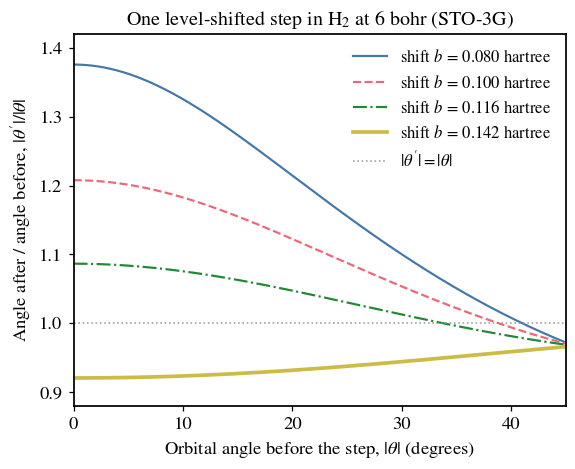

A computer seeking the electron cloud of a stretched hydrogen molecule can get trapped in a perfectly regular mistake. Here both electrons must share one orbital, built from a single simple function per atom. At angle zero the atoms share the charge equally, which is the lowest energy this model allows. Any other angle crowds one atom. Repulsion then makes the next guess favour the other atom, so the lean changes sides at every step. The shift $b$ is a penalty for departing from the current guess.

Follow the green curve. Left of its crossing with the dotted line, each lean is larger than the last; right of it, smaller. Both sides drive the calculation towards the crossing, where the lean reverses without changing size. That is why the endless alternation exists and survives small disturbances.

How lopsided is it? The crowded atom holds $1+\sin 2|\theta|$ electrons. Put in the angle of the green crossing and you get about 1.9 of the two.

The yellow curve never meets the dotted line. With no angle left at which a lean can sustain itself, the alternation vanishes, and every lean dies away towards equal sharing. The swinging charge belongs to the calculation; real hydrogen atoms this far apart keep about one electron each.